\section{Roughness and anti-phase intensity with weak interlayer transport}

\subsection{Where the assumption enters}

Consider an initially flat surface divided into equivalent columns. GaAs is deposited at random in complete bilayers, each made of one Ga plane and one As plane and added to a column as a unit of height $c$. Let $h$ be the number of bilayers added to a column and $N=\langle h\rangle$ the mean deposit, which also serves as the time variable. Angle brackets denote the average over a laterally infinite surface.

If every unit stays on the column where it lands, the columns are independent and $h$ is Poisson distributed. Its variance is $N$, so the rms roughness is $w=c\sqrt N$. In kinematic scattering at the anti-phase condition $q_zc=\pi$, a column contributes the sign $(-1)^h$ times a factor common to all columns. The coherent specular amplitude and intensity, normalised to the flat surface, are
\begin{equation}
S_0=\sum_{n=0}^{\infty}(-1)^n\frac{e^{-N}N^n}{n!}=e^{-2N},\qquad I_0=S_0^2=e^{-4N}.
\end{equation}

The absence of interlayer transport enters through the column that receives the unit. A unit that settles on height $h_{\mathrm f}$ reverses the sign of that column, so
\begin{equation}
\frac{dS}{dN}=-2\,\bigl\langle(-1)^{h_{\mathrm f}}\bigr\rangle .
\label{eq:rate}
\end{equation}
Without transport $h_{\mathrm f}$ is the height of a randomly chosen column, the right-hand side is $-2S$, and the pure exponential follows.

\subsection{First correction to the intensity}

Now let each arriving unit test one randomly chosen neighbouring column with probability $\varepsilon$. It moves there if that column is lower and otherwise stays. With $h$ and $h'$ the heights of the two columns, Eq.~(\ref{eq:rate}) becomes
\begin{equation}
\frac{dS}{dN}=-2(1-\varepsilon)S-2\varepsilon M,\qquad M=\bigl\langle(-1)^{\min(h,h')}\bigr\rangle .
\label{eq:hop}
\end{equation}
Since $M$ is already multiplied by $\varepsilon$, first order requires only its value $M_0$ at $\varepsilon=0$, where $h$ and $h'$ are independent Poisson variables. For $h\neq h'$ the minimum rises at unit rate; for $h=h'$ a single arrival leaves it unchanged. Hence
\begin{equation}
\frac{dM_0}{dN}=-2M_0+2e^{-2N}\sum_{n=0}^{\infty}\frac{(-1)^nN^{2n}}{(n!)^2}
=-2M_0+2e^{-2N}J_0(2N),
\end{equation}
where $J_0$ is the Bessel function. With $M_0(0)=1$,
\begin{equation}
M_0=e^{-2N}\left[1+2\int_0^N J_0(2s)\,ds\right].
\end{equation}
Inserting $S=e^{-2N}+\varepsilon S_1$ into Eq.~(\ref{eq:hop}) gives
\begin{equation}
\frac{dS_1}{dN}+2S_1=-4e^{-2N}\int_0^N J_0(2s)\,ds,\qquad S_1(0)=0 .
\end{equation}
Multiplication by $e^{2N}$ and integration yield
\begin{equation}
I=e^{-4N}\left[1-8\varepsilon K(N)\right]+O(\varepsilon^2),\qquad
K(N)=\int_0^N(N-s)J_0(2s)\,ds .
\label{eq:I}
\end{equation}

\subsection{First correction to the roughness}

Transport conserves the deposit, so $\langle h\rangle=N$ still holds. A unit settling on height $h_{\mathrm f}$ raises $h^2$ by $2h_{\mathrm f}+1$. A test lowers the mean settling height by $\langle h-\min(h,h')\rangle=\tfrac12\langle|h-h'|\rangle$. Therefore
\begin{equation}
\frac{d}{dN}\frac{w^2}{c^2}=1-\varepsilon\,\langle|h-h'|\rangle .
\end{equation}
For independent Poisson columns, $\langle|h-h'|\rangle$ grows at twice the probability that $h=h'$, which is $e^{-2N}I_0^{\mathrm B}(2N)$. Here $I_\nu^{\mathrm B}$ are modified Bessel functions. Integrating twice gives
\begin{equation}
\frac{w^2}{c^2}=N-\varepsilon L(N)+O(\varepsilon^2),\qquad
L(N)=\int_0^N 2t\,e^{-2t}\left[I_0^{\mathrm B}(2t)+I_1^{\mathrm B}(2t)\right]dt .
\label{eq:w}
\end{equation}

\subsection{Size after 1.5 bilayers}

Take $N=$ 1.5 and an assumed test probability $\varepsilon=$ 0.02. The results belong to this model of GaAs growth. The integrals are $K=$ 0.786 and $L=$ 1.22.

Without transport the anti-phase intensity is 0.248\% of its initial value. Equation~(\ref{eq:I}) reduces it to 0.217\%, a relative decrease of 12.6\%. The roughness without transport is 1.22$\,c$. Expanding the square root of Eq.~(\ref{eq:w}) to first order gives 1.21$\,c$, a relative decrease of 0.814\%.

The relative intensity correction is thus 15.5 times the relative roughness correction, a ratio independent of $\varepsilon$ at this order. The surface becomes smoother while its anti-phase intensity falls: the intensity measures the balance between even and odd heights, and the transported units shift that balance towards odd heights.

The comparison of the two relative corrections, $8\varepsilon K$ for the intensity and $\varepsilon L/(2N)$ for the roughness, is extended in the figure to a range of deposits $N$, with $\varepsilon=$ 0.02 held fixed. Both first-order decreases grow with $N$, but that of the intensity is the larger throughout the plotted range. Their separation on the logarithmic scale, which represents their ratio, widens as the deposit grows.

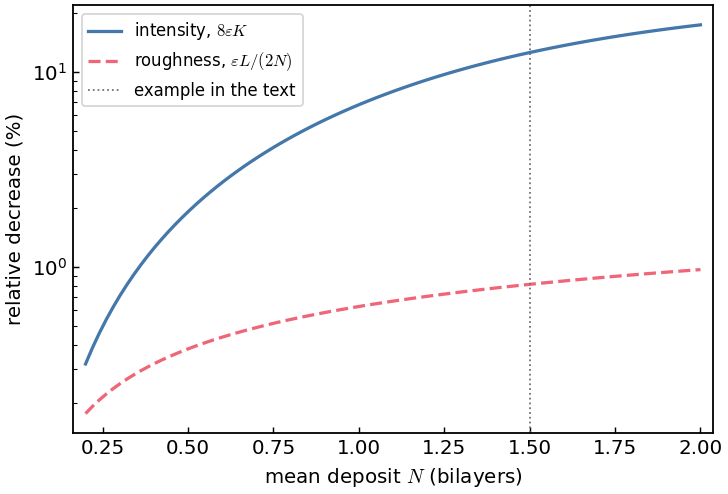

